# The Aharonov–Bohm effect as a Berry phase

A particle of charge $q$ that is held in a box and carried once anticlockwise round a line of magnetic flux $\Phi$ acquires the phase $q\Phi/\hbar$, although the magnetic field vanishes everywhere in the box. This phase follows from the Schrödinger equation, depends on the path through its winding number, and fixes the magnetoresistance period of a ring.

## 1. Premises and conventions

We use SI units and $\hbar=h/2\pi$. The charge $q$ carries its sign, so an electron has $q=-e$ with $e>0$. In the cylindrical coordinates $(\rho,\theta,z)$ the angle $\theta$ increases anticlockwise as seen from $+z$, and flux counts as positive along $+z$.

1. **Particle.** It is nonrelativistic and spinless, with mass $m$.
2. **Field.** A static magnetic field $\mathbf B=\nabla\times\mathbf A$ is confined to an infinite cylinder $\rho<a$, called the flux line, and has total flux $\Phi$. The scalar potential is zero.
3. **Box.** It is a bounded convex region with impenetrable walls. It is translated without rotation, its position is given by an interior point $\mathbf R$, and it keeps a finite distance from the flux line.
4. **Motion.** The point $\mathbf R(t)$ runs smoothly round a closed curve $C$ in a time $T$, and the particle starts in the ground state. Sections 2 to 7 take the slow limit, $T\to\infty$ at fixed $C$.

The Hamiltonian is

$$H(\mathbf R)=\frac{1}{2m}\bigl[-i\hbar\nabla-q\mathbf A(\mathbf r)\bigr]^2+V(\mathbf r-\mathbf R),\tag{1}$$

where $V$ is zero inside the box and infinite outside, so that wave functions vanish on the walls. The particle coordinate $\mathbf r$ is integrated over in scalar products, while $\mathbf R$ is a parameter set from outside. A plain $\nabla$ acts on $\mathbf r$, and $\nabla_{\mathbf R}$ acts on $\mathbf R$.

## 2. The phase of a slowly carried state

Let $\psi(\mathbf r;\mathbf R)$ be a normalised eigenfunction of $H(\mathbf R)$ with energy $E(\mathbf R)$, chosen to be smooth and single-valued in $\mathbf R$. The adiabatic theorem applies to a nondegenerate level that stays separated from the others by a gap while the Hamiltonian changes smoothly. It states that, in the slow limit, a system starting in this level remains in it up to a phase. Section 4 verifies the conditions for our box. We therefore write

$$\Psi(t)=e^{i\gamma(t)}\exp\!\left[-\frac{i}{\hbar}\int_0^tE\,dt'\right]\psi\bigl(\mathbf R(t)\bigr),\qquad\gamma(0)=0.\tag{2}$$

The factor containing $E$ is the dynamical phase factor, and $\gamma$ is the phase that remains to be found.

> **Predict.** Insert (2) into $i\hbar\,\partial_t\Psi=H\Psi$. Which terms cancel, and will $\gamma(T)$ depend on $T$?

The time derivative acts on three factors. After the common phase factors are divided out, the left side is

$$-\hbar\dot\gamma\,\psi+E\psi+i\hbar\,\dot{\mathbf R}\cdot\nabla_{\mathbf R}\psi,$$

and the right side is $E\psi$. The energy terms cancel. Taking the scalar product with $\psi$ gives $\dot\gamma=i\langle\psi|\nabla_{\mathbf R}\psi\rangle\cdot\dot{\mathbf R}$. Since $\dot{\mathbf R}\,dt=d\mathbf R$, the time drops out on integration:

$$\gamma=\oint_C\boldsymbol{\mathcal A}\cdot d\mathbf R,\qquad\boldsymbol{\mathcal A}(\mathbf R)=i\langle\psi|\nabla_{\mathbf R}\psi\rangle.\tag{3}$$

This defines the **Berry phase** $\gamma$ and the **Berry connection** $\boldsymbol{\mathcal A}$, including our sign convention. The connection is real: differentiating $\langle\psi|\psi\rangle=1$ gives $2\,\mathrm{Re}\langle\psi|\nabla_{\mathbf R}\psi\rangle=0$, so the scalar product in (3) is purely imaginary.

The eigenvalue problem leaves the phase of $\psi$ free at each $\mathbf R$. By the product rule, a new choice changes the connection according to

$$\psi\to e^{i\beta(\mathbf R)}\psi,\qquad\boldsymbol{\mathcal A}\to\boldsymbol{\mathcal A}-\nabla_{\mathbf R}\beta.\tag{4}$$

For the new eigenfunction to be single-valued, $\beta$ must change by an integer multiple of $2\pi$ round $C$. Hence $\gamma$ is defined modulo $2\pi$, and $e^{i\gamma}$ is independent of the choice.

## 3. The vector potential outside the flux line

> **Predict.** The field is zero for $\rho>a$. Can the vector potential be set to zero throughout that region?

By Stokes' theorem, the integral of $\mathbf A$ anticlockwise round a circle that encloses the flux line equals $\Phi$. For $\Phi\neq0$ the potential therefore cannot vanish all along that circle. We choose, for $\rho>a$,

$$\mathbf A=\frac{\Phi}{2\pi\rho}\,\hat{\boldsymbol\theta}=\frac{\Phi}{2\pi}\,\frac{(-y,\;x,\;0)}{x^2+y^2}.\tag{5}$$

Its circulation is $2\pi\rho\cdot\Phi/(2\pi\rho)=\Phi$, as required. Because $\nabla\theta=\hat{\boldsymbol\theta}/\rho$, it can be written locally as a gradient,

$$\mathbf A=\nabla\chi,\qquad\chi=\frac{\Phi\,\theta}{2\pi},\tag{6}$$

which shows that its curl vanishes. The function $\chi$ increases by $\Phi$ on each anticlockwise turn, so it is not single-valued over the whole exterior.

A convex box that stays clear of the axis lies on one side of some plane through the axis. On that side we can choose a continuous branch of $\theta$. Inside the box, at any one position, $\mathbf A$ is thus the gradient of an ordinary single-valued function.

## 4. The eigenfunctions of the box

Let $\boldsymbol\xi=\mathbf r-\mathbf R$ be the coordinate measured from the box. At zero flux the Hamiltonian inside the box is $H_0=-\hbar^2\nabla^2/2m$. On a bounded connected region with impenetrable walls, this operator has a discrete spectrum and a nondegenerate ground state, which can be chosen real. Call the normalised ground state $u(\boldsymbol\xi)$ and its energy $E_0$. For a cube of side $L$ centred on $\mathbf R$, for example,

$$u=\left(\frac2L\right)^{3/2}\cos\frac{\pi\xi_x}{L}\cos\frac{\pi\xi_y}{L}\cos\frac{\pi\xi_z}{L},\qquad E_0=\frac{3\pi^2\hbar^2}{2mL^2}.$$

> **Predict.** Try $\psi=e^{i\Lambda}u$ at nonzero flux. What must $\nabla\Lambda$ be for $\mathbf A$ to disappear from the eigenvalue equation, and what then happens to the energy?

For any smooth function $f$, the product rule gives

$$(-i\hbar\nabla-q\mathbf A)\,e^{i\Lambda}f=e^{i\Lambda}\,(-i\hbar\nabla+\hbar\nabla\Lambda-q\mathbf A)f.$$

The vector potential drops out if $\nabla\Lambda=q\mathbf A/\hbar$. The solution that vanishes at $\mathbf r=\mathbf R$ is

$$\Lambda(\mathbf r;\mathbf R)=\frac q\hbar\int_{\mathbf R}^{\mathbf r}\mathbf A(\mathbf r')\cdot d\mathbf r'=\frac q\hbar\bigl[\chi(\mathbf r)-\chi(\mathbf R)\bigr].\tag{7}$$

The path of integration stays inside the box, and both values of $\chi$ are taken on the same branch. By (6), all such paths give the same value. Applying the product rule twice now yields

$$(-i\hbar\nabla-q\mathbf A)^2\,e^{i\Lambda}f=e^{i\Lambda}\,(-\hbar^2\nabla^2f).\tag{8}$$

Multiplication by $e^{i\Lambda}$ preserves scalar products and preserves zeros on the walls. It therefore maps the eigenfunctions of $H_0$ one to one onto those of $H(\mathbf R)$, with unchanged energies. In particular, the ground state is

$$\psi(\mathbf r;\mathbf R)=\exp\!\left[\frac{iq}{\hbar}\int_{\mathbf R}^{\mathbf r}\mathbf A\cdot d\mathbf r'\right]u(\mathbf r-\mathbf R),\qquad E=E_0.\tag{9}$$

The gap above this level is the same at every position. The level is thus nondegenerate and stays separated from the others, as the adiabatic theorem requires. The dynamical phase $-E_0T/\hbar$ is independent of the flux.

> **Predict.** Carry the box once round the flux line, so that $\chi$ grows by $\Phi$. Does the function (9) return to itself?

It does. Both $\chi(\mathbf r)$ and $\chi(\mathbf R)$ grow by $\Phi$, and their difference in (7) is unchanged. The eigenfunction is single-valued in $\mathbf R$, as Section 2 demands. Any phase left after a circuit, beyond the dynamical one, must therefore come from the integral in (3).

## 5. The Berry connection

> **Predict.** The parameter $\mathbf R$ appears twice in (9), as the lower limit of the integral and in the argument of $u$. Which appearance contributes to $\boldsymbol{\mathcal A}$, and with what sign?

A small displacement keeps the box within the same branch of $\chi$, so we may differentiate (7) directly at fixed $\mathbf r$:

$$\nabla_{\mathbf R}\Lambda=-\frac q\hbar\,\mathbf A(\mathbf R).\tag{10}$$

The minus sign arises because $\mathbf R$ is the lower limit. Since $u$ depends on $\mathbf r-\mathbf R$, we also have $\nabla_{\mathbf R}u=-\nabla_{\boldsymbol\xi}u$. Together these give

$$\nabla_{\mathbf R}\psi=e^{i\Lambda}\left[-\frac{iq}{\hbar}\mathbf A(\mathbf R)\,u-\nabla_{\boldsymbol\xi}u\right].$$

Multiply by $i\psi^*=ie^{-i\Lambda}u$ and integrate over the box. The exponentials cancel, and $\mathbf A(\mathbf R)$ comes out of the integral because it does not depend on $\mathbf r$:

$$\boldsymbol{\mathcal A}=\frac q\hbar\,\mathbf A(\mathbf R)\int u^2\,d^3\xi-i\int u\,\nabla_{\boldsymbol\xi}u\,d^3\xi.$$

The first integral is 1 by normalisation. The second integrand is $\tfrac12\nabla_{\boldsymbol\xi}(u^2)$, so the divergence theorem turns its integral into a surface integral of $u^2/2$ over the walls, where $u=0$. What remains is

$$\boxed{\boldsymbol{\mathcal A}(\mathbf R)=\frac q\hbar\,\mathbf A(\mathbf R).}\tag{11}$$

The Berry connection is $q/\hbar$ times the vector potential at the position of the box. The mass of the particle and the size and shape of the box have dropped out.

## 6. The phase round the flux line

Write $\mathbf R=(X,Y,Z)$. The **winding number** of $C$ is its net number of anticlockwise turns round the axis,

$$w=\frac1{2\pi}\oint_Cd\theta=\frac1{2\pi}\oint_C\frac{X\,dY-Y\,dX}{X^2+Y^2}.\tag{12}$$

It is an integer, because a closed curve ends at its starting angle plus a multiple of $2\pi$.

> **Predict.** Let $b$ be a length large enough for the box to clear the flux line on each of three paths in the plane $Z=0$. The first is an anticlockwise circle of radius $2b$ centred at $X=b$, $Y=0$. The second is a circle of radius $b$ centred at $X=3b$, $Y=0$. The third is an ellipse centred on the axis and run twice clockwise. What is $\gamma$ for each?

By (6), $\mathbf A\cdot d\mathbf R=(\Phi/2\pi)\,d\theta$. Radial and axial displacements contribute nothing. Inserting (11) into (3) and using (12), we find

$$\boxed{\gamma=\frac q\hbar\oint_C\mathbf A\cdot d\mathbf R=w\,\frac{q\Phi}{\hbar}=2\pi w\,\frac{\Phi}{h/q}.}\tag{13}$$

This is the **Aharonov–Bohm phase**. For given $q$ and $\Phi$, the winding number alone fixes it.

The first path encloses the axis once, so $\gamma=q\Phi/\hbar$ although the circle is off centre. On the second path the angle swings out and back, so $w=0$ and $\gamma=0$. The third has $w=-2$ and $\gamma=-2q\Phi/\hbar$.

Raising $\Phi$ by $h/|q|$ changes $\gamma$ by an integer multiple of $2\pi$ for every closed path. All the factors $e^{i\gamma}$ are therefore periodic in the flux. For an electron, the phase of one anticlockwise turn is

$$\gamma_1=-2\pi\,\frac{\Phi}{\Phi_0},\qquad\Phi_0=\frac he.\tag{14}$$

## 7. Can the phase be transformed away?

A gauge transformation replaces $\mathbf A$ by $\mathbf A+\nabla g$, with $g$ a smooth, static, single-valued function. Sections 4 and 5 then hold with $\chi+g$ in place of $\chi$, and the connection gains the term $(q/\hbar)\nabla_{\mathbf R}g$. This term integrates to zero round a closed curve. The result (13) is therefore independent of the gauge chosen in (5).

> **Predict.** In (4), choose $\beta=q\chi(\mathbf R)/\hbar$. The new connection is zero everywhere. Has the Berry phase disappeared?

It has not, because the new eigenfunction $\psi'=e^{i\beta}\psi$ returns from the circuit multiplied by $e^{iwq\Phi/\hbar}$. The state follows $\psi'$ with no additional geometric phase, and so it ends with the same factor as before.

More generally, suppose that a single-valued factor $e^{i\beta}$ removed the connection everywhere. Integrating $\nabla_{\mathbf R}\beta=\boldsymbol{\mathcal A}$ round a loop with $w=1$ would give $2\pi n=q\Phi/\hbar$ for some integer $n$. Such a factor thus exists if and only if $\Phi$ is an integer multiple of $h/q$.

The **Berry curvature** is the curl of the connection, here $\nabla_{\mathbf R}\times\boldsymbol{\mathcal A}=q\mathbf B(\mathbf R)/\hbar$, and it vanishes at every allowed position of the box. Stokes' theorem nevertheless does not force $\gamma$ to vanish. A surface bounded by a loop with $w\neq0$ must cross the flux line, which is excluded from the allowed positions.

## 8. Transport at any speed

> **Predict.** Move the box fast enough to excite the particle. Does the flux still enter through the factor $e^{iwq\Phi/\hbar}$?

Drop the slow limit and write a general state as $\Psi=e^{i\Lambda(\mathbf r;\mathbf R(t))}f(\boldsymbol\xi,t)$, with $f=0$ on the walls and $f(\boldsymbol\xi,0)=u$. Define $\mathbf p=-i\hbar\nabla_{\boldsymbol\xi}$. The chain rule and (10) give

$$i\hbar\,\partial_t\Psi=e^{i\Lambda}\left[q\mathbf A(\mathbf R)\cdot\dot{\mathbf R}+\dot{\mathbf R}\cdot\mathbf p+i\hbar\,\partial_t\right]f,$$

where the time derivative is taken at fixed $\mathbf r$ on the left and at fixed $\boldsymbol\xi$ on the right. By (8), $H\Psi=e^{i\Lambda}H_0f$. The Schrödinger equation becomes

$$i\hbar\,\partial_tf=\left[H_0-\dot{\mathbf R}\cdot\mathbf p-q\mathbf A(\mathbf R)\cdot\dot{\mathbf R}\right]f.\tag{15}$$

The flux appears in the last term, which is a function of time independent of $\boldsymbol\xi$. That term is removed by the substitution

$$f=\exp\!\left[\frac{iq}{\hbar}\int_0^t\mathbf A(\mathbf R)\cdot\dot{\mathbf R}\,dt'\right]f_0,$$

where $f_0$ solves (15) at zero flux for the same motion and the same initial function. At $t=T$ the function $\Lambda$ has returned to its initial form, so the amplitude for finding the particle in its initial state is

$$\langle\Psi(0)|\Psi(T)\rangle=e^{iwq\Phi/\hbar}\,\langle u|f_0(T)\rangle.\tag{16}$$

The speed affects $f_0$, and the flux supplies the factor (13) at any speed. In the slow limit $\langle u|f_0(T)\rangle$ approaches $e^{-iE_0T/\hbar}$, and (16) reproduces the adiabatic result.

## 9. From the phase to a conductance

An overall phase factor cancels from the probability $|\Psi|^2$ of a single transported state. In a sum of amplitudes with different winding numbers, the factors differ from term to term, and the probability can depend on the flux.

To form such a sum, take a model ring of zero width and diameter $D$, centred on the axis and joined to two radial leads. We assume independent electrons that keep their phase coherence, one conducting channel, and a static potential along the wire. The scattering amplitudes at the two junctions are taken to be independent of the field, and spin enters as a twofold degeneracy with no coupling to the field.

> **Predict.** Replace the flux line by a uniform field $B$ along $+z$, which also reaches the wire. Can the electrons on this ring distinguish the two arrangements?

The Hamiltonian of motion along a wire contains the component of $\mathbf A$ tangent to it. A uniform field has the potential $\mathbf A=\tfrac12B\rho\,\hat{\boldsymbol\theta}$, whose tangential component is $BD/4$ on the ring and zero on the leads. The flux line (5) gives $\Phi/(\pi D)$ on the ring and zero on the leads. The two Hamiltonians are therefore identical when

$$\Phi=BS,\qquad S=\frac{\pi D^2}{4}.\tag{17}$$

On each arm of the ring, the phase factor of Section 4 removes the vector potential. A passage along an arm thus has its zero-flux amplitude multiplied by $\exp[(iq/\hbar)\int\mathbf A\cdot d\mathbf r]$, with the integral taken in the direction of travel.

Write the transmission amplitude $\tau$ as the sum over all routes from the entry lead to the exit lead, including repeated reflections, and take this series to converge. Choose the direct passage along the clockwise arm as the reference route, and call its magnetic phase $\delta$. Any route, followed by the reference route run backwards, forms a closed loop with some winding number $w$. By (13) and (14), its magnetic phase is $\delta+w\gamma_1$. Collecting the zero-flux amplitudes of all routes with the same $w$ into a coefficient $\tau_w$, we obtain

$$\tau=e^{i\delta}\sum_w\tau_w\,e^{iw\gamma_1}.$$

At zero temperature and in linear response, the Landauer formula gives the two-terminal conductance of this coherent, spin-degenerate channel:

$$G=\frac{2e^2}{h}|\tau|^2=\frac{2e^2}{h}\sum_nc_n\,e^{in\gamma_1},\qquad c_n=\sum_w\tau_{w+n}\tau_w^*.\tag{18}$$

The reference phase has cancelled, and the coefficients $c_n$ are independent of the flux. The conductance and the resistance $1/G$ therefore repeat whenever $\gamma_1$ changes by $2\pi$. If $c_1\neq0$, the smallest flux period is $h/e$, and by (17) the period in the field is

$$\Delta B=\frac{h/e}{S}=\frac{4h}{\pi eD^2}.\tag{19}$$

## 10. Numerical illustration: a gold ring

Consider a gold ring of diameter $D$ = 800 nm in a perpendicular field, represented by the model of Section 9. For the transmission we assume the real model amplitudes $\tau_0$ = 0.6 and $\tau_1$ = 0.1, with all other $\tau_w$ zero. Equation (18) then reduces to

$$|\tau|^2=\tau_0^2+\tau_1^2+2\tau_0\tau_1\cos\gamma_1.\tag{20}$$

> **Predict.** What field step restores the resistance to its zero-field value, and where in between is the resistance largest? Does that step depend on the assumed amplitudes?

The ring encloses the area $S$ = 5.03 × 10⁻¹³ m², and the flux period is $h/e$ = 4.14 × 10⁻¹⁵ Wb. Equation (19) gives

$\Delta B$ = 8.23 mT.

By (14) and (17), one anticlockwise turn of an electron contributes the phase $\gamma_1=-2\pi B/\Delta B$. With $h/2e^2$ = 12.9 kΩ, equations (18) and (20) give the following values over one period.

| $B/\Delta B$ | $B$ (mT) | $\gamma_1$ | Transmission probability | Resistance $1/G$ (kΩ) |
|---|---|---|---|---|
| $0$ | 0 | $0$ | 0.49 | 26.3 |
| $1/4$ | 2.06 | $-\pi/2$ | 0.37 | 34.9 |
| $1/2$ | 4.11 | $-\pi$ | 0.25 | 51.6 |
| $3/4$ | 6.17 | $-3\pi/2$ | 0.37 | 34.9 |
| $1$ | 8.23 | $-2\pi$ | 0.49 | 26.3 |

The resistance is largest at half a period, where the two amplitudes have opposite signs. The resistance values rest on the assumed amplitudes and belong to the model. The period (19) contains neither these amplitudes nor any material property of gold: 8.23 mT is the field step that adds the flux $h/e$ to the ring and so changes the Berry phase of one turn by $2\pi$ in magnitude.

The plot below shows the resistance from (18) and (20) against the field, at fixed $D$ = 800 nm and $\tau_0$ = 0.6, for the value $\tau_1$ = 0.1 of the table and for half and twice that value. The oscillation grows with $\tau_1$, but its period stays the same: all three curves have their minima at $B=0$ and $\pm\Delta B$ and their maxima at $\pm\Delta B/2$.

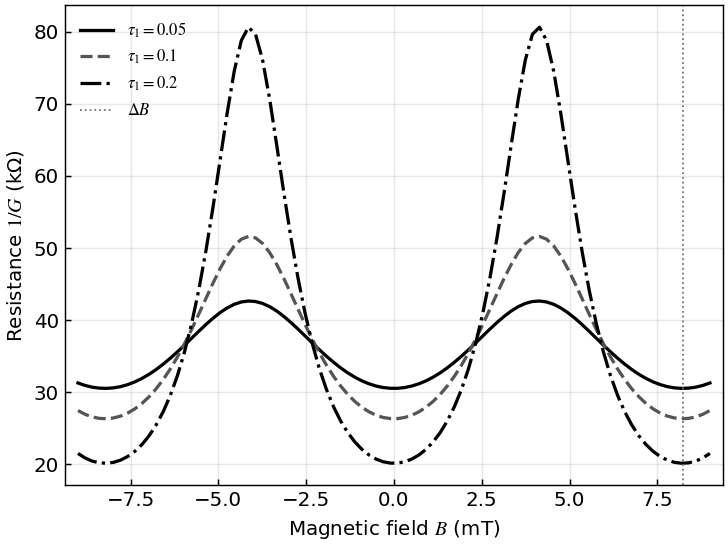

